# Probing 12 dies out of 600: wafer parameters from data and the greedy guarantee

I want to predict the leakage of all 600 dies on a wafer from readings on $m$ = 12 of them. There are 4.07 × 10²⁴ possible sets, so I will build the set one die at a time and bound what this loses. The choice depends on three parameters of the spatial variation. I first infer them from data, and then follow the errors of the data into the information gained and into the bound.

## Model and data

Let $f_x$ be the spatial part of the natural logarithm of the leakage current of die $x$, measured from its known mean. I take $f$ to be a zero-mean Gaussian field with covariance matrix $K$. Probing die $x$ returns $y_x$, which is $f_x$ plus Gaussian noise of variance $s^2>0$, independent of the field and independent between dies. The noise includes the meter error and any uncorrelated die-to-die scatter. Each die is read at most once. The variances are pure numbers, and information is counted in nats.

For the numbers I use an assumed radial model. The dies are sorted by distance from the wafer centre into 25 rings of 24 dies, numbered 0 to 24 from the inside. The field has one value per ring, and for dies in rings $i$ and $j$

$$K_{ij}=\sigma^2 e^{-|i-j|/\ell}.$$

The unknowns are the noise variance $s^2$, the field variance $\sigma^2$ and the correlation length $\ell$, counted in ring steps.

My data are semivariances: half the mean squared difference between the readings of two different dies whose rings are $d$ steps apart. They are given at $d=0$, $h$ and $2h$, with $h$ = 10. The values were made for this exercise and are rounded as data are. I treat their errors as independent and of zero mean.

| Datum | Separation | Value | Standard error $u_n$ |
|---|---|---|---|
| $\gamma_0$ | $0$ | 0.00205 | 0.00004 |
| $\gamma_1$ | $h$ | 0.0206 | 0.0004 |
| $\gamma_2$ | $2h$ | 0.0305 | 0.0006 |

## Inverting the data

Each reading has variance $\sigma^2+s^2$, and two readings on different dies have covariance $\sigma^2e^{-d/\ell}$. Hence

$$\gamma(d)=\tfrac12 E\big[(y_x-y_{x'})^2\big]=s^2+\sigma^2\big(1-e^{-d/\ell}\big).$$

With $t=e^{-h/\ell}$ the successive differences are

$$a=\gamma_1-\gamma_0=\sigma^2(1-t),\qquad b=\gamma_2-\gamma_1=\sigma^2t(1-t).$$

Their ratio is $t=b/a$, and therefore

$$s^2=\gamma_0,\qquad \sigma^2=\frac{a^2}{a-b},\qquad \ell=-\frac{h}{\ln(b/a)}.\tag{1}$$

A solution with positive, finite parameters exists if and only if $\gamma_0>0$ and $0<b<a$, and it is then unique. My data meet these conditions, with $a$ = 0.01855, $b$ = 0.0099 and $t$ = 0.534.

I carry errors to first order. Differentiating $t=b/a$ gives

$$\delta t=\frac{t\,\delta\gamma_0-(1+t)\,\delta\gamma_1+\delta\gamma_2}{a}.$$

From $\sigma^2=a/(1-t)$ I have $\delta\ln\sigma^2=\delta a/a+\delta t/(1-t)$, and from $\ell=-h/\ln t$ I have $\delta\ln\ell=(\ell/h)\,\delta t/t$. Together with $\delta\ln s^2=\delta\gamma_0/\gamma_0$, the relative errors are

$$\begin{aligned}\delta\ln\sigma^2&=\frac{(2t-1)\,\delta\gamma_0-2t\,\delta\gamma_1+\delta\gamma_2}{a(1-t)},\\ \delta\ln\ell&=\frac{\ell}{hb}\,\big[t\,\delta\gamma_0-(1+t)\,\delta\gamma_1+\delta\gamma_2\big].\end{aligned}\tag{2}$$

Because the data errors are independent, a combination $\sum_n p_n\,\delta\gamma_n$ has variance $\sum_n p_n^2u_n^2$. Its covariance with a second combination, with coefficients $p'_n$, is $\sum_n p_np'_nu_n^2$. Equations (1) and (2) then give:

| Parameter | Value | Standard error | Relative error |
|---|---|---|---|
| $s^2$ | 0.00205 | 0.00004 | 2.0 % |
| $\sigma^2$ | 0.0398 | 0.0034 | 8.5 % |
| $\ell$ in ring steps | 15.9 | 2.2 | 14 % |

Both $\sigma^2$ and $\ell$ rise with $\gamma_2$ and fall with $\gamma_1$, and their errors have a correlation coefficient of 0.98. The ratio $\sigma^2/\ell$ is thus better determined than either factor, with a relative error of 5.6 %. The signal-to-noise ratio is $\sigma^2/s^2$ = 19.4.

## What one more die is worth

I score a set $A$ of dies by the mutual information between its readings and the field. A Gaussian vector with covariance $\Sigma$ has entropy $\tfrac12\ln\det(2\pi e\Sigma)$. The readings have covariance $K_A+s^2I$, where $K_A$ is the block of $K$ belonging to $A$, and they have covariance $s^2I$ once the field is given. The difference of the two entropies is the information gain

$$F(A)=\tfrac12\ln\det\big(I+K_A/s^2\big),\qquad F(\varnothing)=0.\tag{3}$$

Adding a die $x\notin A$ borders $K_A+s^2I$ with one row and one column. Let $\mathbf k_x$ be the column of covariances between $f_x$ and the field on $A$. By the Schur complement formula the determinant is multiplied by $s^2+v_A(x)$, where

$$v_A(x)=K_{xx}-\mathbf k_x^{T}\big(K_A+s^2I\big)^{-1}\mathbf k_x .$$

This is the conditional variance of $f_x$ given the readings on $A$, that is, the mean squared error of predicting $f_x$ by its conditional mean. The marginal gain is

$$\Delta(x\mid A)=F(A\cup\{x\})-F(A)=\tfrac12\ln\!\Big(1+\frac{v_A(x)}{s^2}\Big).\tag{4}$$

A variance is not negative, so $\Delta\ge0$: the function $F$ is **monotone**.

Now let $C_A$ be the conditional covariance of the field, whose diagonal is $v_A$. A new reading at $z$ has conditional variance $v_A(z)+s^2$. Since its noise is independent, its conditional covariance with $f_x$ is $C_A(x,z)$. Gaussian conditioning gives

$$C_{A\cup\{z\}}(x,x')=C_A(x,x')-\frac{C_A(x,z)\,C_A(z,x')}{v_A(z)+s^2}.\tag{5}$$

For $x'=x$ the subtracted term is a square divided by a positive number, so a reading cannot raise any $v(x)$. Applying this repeatedly and using (4), I find

$$\Delta(x\mid A)\ \ge\ \Delta(x\mid A')\qquad\text{for } A\subseteq A',\ x\notin A' .$$

This property of diminishing returns is what it means for $F$ to be **submodular**.

## The greedy guarantee

The greedy rule starts from $A_0=\varnothing$ and forms $A_{k+1}$ by adding to $A_k$ the unread die with the largest marginal gain. By (4) this is the unread die with the largest conditional variance. I write $G_k=F(A_k)$ for the running total and $g_{k+1}=G_{k+1}-G_k$ for the gain of a step. Let $A^*$ be a best set of $m$ dies, with gain $F^*$.

Suppose I add the dies of $A^*\setminus A_k$ to $A_k$ one after another. There are at most $m$ of them. By submodularity each contributes no more than it would if added directly to $A_k$, and by the greedy rule that is no more than $g_{k+1}$. Monotonicity gives $F^*\le F(A_k\cup A^*)$, so

$$F^*\le G_k+\sum_{x\in A^*\setminus A_k}\Delta(x\mid A_k)\le G_k+m\,g_{k+1}.\tag{6}$$

Each step therefore closes at least the fraction $1/m$ of the remaining gap:

$$F^*-G_{k+1}\le\Big(1-\frac1m\Big)\big(F^*-G_k\big).$$

The gap starts at $F^*$, and after $m$ steps it is at most $(1-1/m)^mF^*$. Hence

$$G_m\ge c_mF^*,\qquad c_m=1-\Big(1-\frac1m\Big)^m>1-\frac1e .\tag{7}$$

The last inequality follows from $1-1/m<e^{-1/m}$. For my budget $c_m$ = 0.648, against $1-1/e$ = 0.632.

The premises of (7) are a Gaussian field with any covariance $K$, independent Gaussian noise with $s^2>0$, and a budget that counts dies. Neither the ring model nor the way ties are broken entered the proof.

## The run with the inferred parameters

Dies in one ring are equivalent, and $m$ readings cannot exhaust a ring. Each step thus amounts to comparing one conditional variance per ring, taking the largest and updating with (5). I break ties in favour of the innermost ring. In the table, $v$ is the conditional variance at the chosen die just before it is read, and gains are in nats.

| Step $k$ | Ring | $v/s^2$ | $g_k$ | $G_k$ |
|---|---|---|---|---|
| 1 | 0 | 19.41 | 1.508 | 1.51 |
| 2 | 24 | 18.50 | 1.485 | 2.99 |
| 3 | 12 | 12.65 | 1.307 | 4.30 |
| 4 | 6 | 7.40 | 1.064 | 5.36 |
| 5 | 18 | 7.40 | 1.064 | 6.43 |
| 6 | 3 | 4.07 | 0.812 | 7.24 |
| 7 | 21 | 4.07 | 0.812 | 8.05 |
| 8 | 9 | 4.05 | 0.810 | 8.86 |
| 9 | 15 | 4.04 | 0.809 | 9.67 |
| 10 | 1 | 2.13 | 0.571 | 10.24 |
| 11 | 23 | 2.13 | 0.571 | 10.81 |
| 12 | 11 | 2.10 | 0.566 | 11.38 |

Averaging the conditional variance over all dies, I find that these readings lower the model's root-mean-square error in $f$ from 0.199 to 0.0533.

By (7), no set of 12 dies can gain more than $G_m/c_m$ = 17.56 nats. Inequality (6) holds at every step, so I can also take the smallest of its right-hand sides for $k=0,\dots,m-1$. This gives the tighter ceiling of 16.17 nats.

Any particular set supplies a floor for $F^*$. I take the more evenly spaced set $B$, with one die in each of rings 0, 2, 4, 6, 8, 11, 13, 16, 18, 20, 22 and 24. Equation (3) gives $F(B)$ = 11.59 nats, which exceeds $G_m$. The greedy set is therefore not the best one in this model. Its share of the best gain lies between 70.4 % and 98.2 %, above the guaranteed 64.8 %.

Inequality (6) gives a ceiling $G_k+m\,g_{k+1}$ on $F^*$ at every step, and I plot these ceilings with the greedy totals $G_k$ for the inferred parameters and $m$ = 12. The best gain lies between the two horizontal lines, $F(B)$ = 11.59 nats and the lowest ceiling of 16.17 nats, which occurs at $k=5$. The greedy total ends just below $F(B)$ but well above the curve $[1-(1-1/m)^k]\,F(B)$, the floor that follows from closing the fraction $1/m$ of the gap at each step and from $F^*\ge F(B)$.

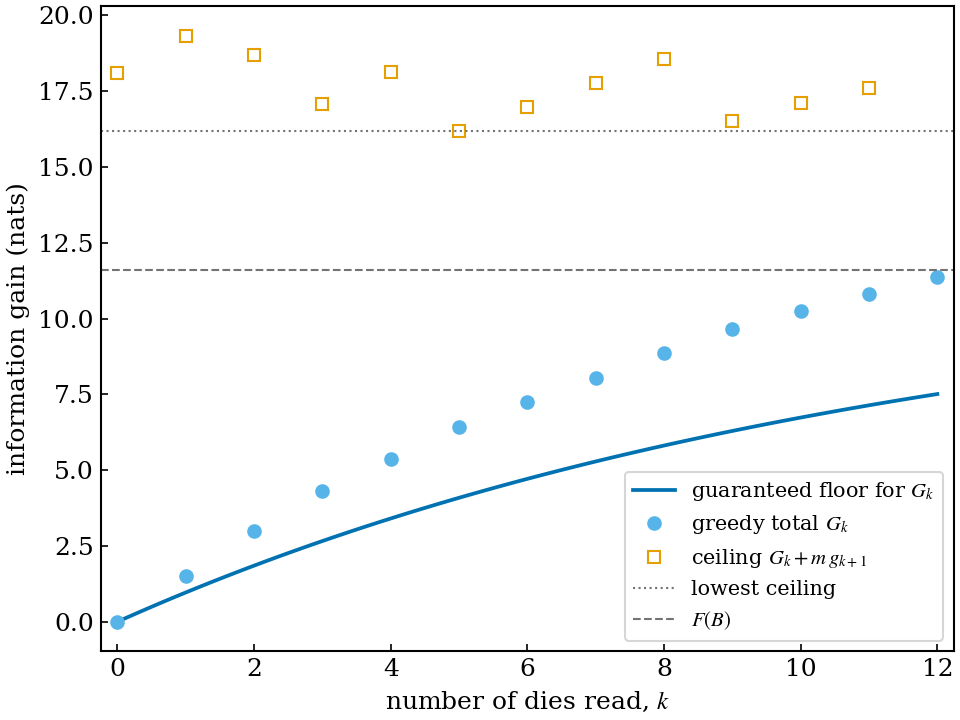

## Data errors in the gain

I hold the set $A$ fixed and write $Q=K/s^2$. Jacobi's formula for the derivative of a determinant gives $\delta F=\tfrac12\operatorname{tr}[(I+Q_A)^{-1}\delta Q_A]$. In the ring model

$$\delta Q_{ij}=Q_{ij}\,(\delta\ln\sigma^2-\delta\ln s^2)+W_{ij}\,\delta\ln\ell,\qquad W_{ij}=\frac{|i-j|}{\ell}\,Q_{ij}.$$

It follows that

$$\delta F=\alpha\,(\delta\ln\sigma^2-\delta\ln s^2)+\beta\,\delta\ln\ell,\tag{8}$$

$$\alpha=\tfrac12\operatorname{tr}\big[(I+Q_A)^{-1}Q_A\big],\qquad \beta=\tfrac12\operatorname{tr}\big[(I+Q_A)^{-1}W_A\big].$$

For the greedy set $\alpha$ = 4.47 and $\beta$ = −3.30. Inserting (2) into (8), I find that raising $\gamma_0$, $\gamma_1$ or $\gamma_2$ by one standard error changes the gain by -0.097, 0.105 or -0.008 nats respectively. Adding these in quadrature gives $G_m$ = 11.38 ± 0.14 nats.

The errors of $\sigma^2$ and $\ell$ are positively correlated, while $\alpha$ and $\beta$ have opposite signs, so their contributions partly cancel. Treating the three parameters as independent would overstate the standard error as 0.60 nats.

The same data errors act on both of my sets. Using (8) with the differences of their coefficients, I get $F(B)-G_m$ = 0.209 ± 0.007 nats. The advantage of $B$ is more than five standard errors.

## Data errors in the guarantee

I chose $A_m$ with the inferred matrix $Q$, so (7) compares gains computed with $Q$. Let a tilde mark the quantities belonging to the true parameters. Suppose that for some $\varepsilon\ge0$

$$e^{-\varepsilon}Q\preceq\tilde Q\preceq e^{\varepsilon}Q,$$

where $X\preceq Y$ means that $Y-X$ is positive semidefinite. The smallest such $\varepsilon$ is the largest $|\ln\lambda|$ among the roots of $\det(\tilde Q-\lambda Q)=0$, with both matrices taken over the rings.

The ordering passes to the block of any set of dies, and so

$$e^{-\varepsilon}(I+Q_A)\preceq I+\tilde Q_A\preceq e^{\varepsilon}(I+Q_A).$$

The determinant preserves the ordering of positive definite matrices. Hence $|\tilde F(A)-F(A)|\le m\varepsilon/2$ for every set of $m$ dies. I apply this first to $A_m$ and then to the truly best set $\tilde A^*$, using $F(A_m)\ge c_mF(\tilde A^*)$ from (7) in between:

$$\tilde F(A_m)\ \ge\ c_mF(\tilde A^*)-\frac{m\varepsilon}{2}\ \ge\ c_m\tilde F^*-(1+c_m)\,\frac{m\varepsilon}{2}.\tag{9}$$

No linearisation was used in (9). As a case, let the true $\gamma_1$ lie one standard error above my datum, with the other two data correct. Then (1) gives $\tilde\sigma^2$ = 0.0380 and $\tilde\ell$ = 14.5 ring steps, and I find $\varepsilon$ = 0.090. The gain of my set changes by 0.107 nats, within the bound $m\varepsilon/2$ = 0.54 nats. By (9), the 12 dies chosen with the erroneous parameters still deliver at least 64.8 % of the true best gain, less 0.89 nats.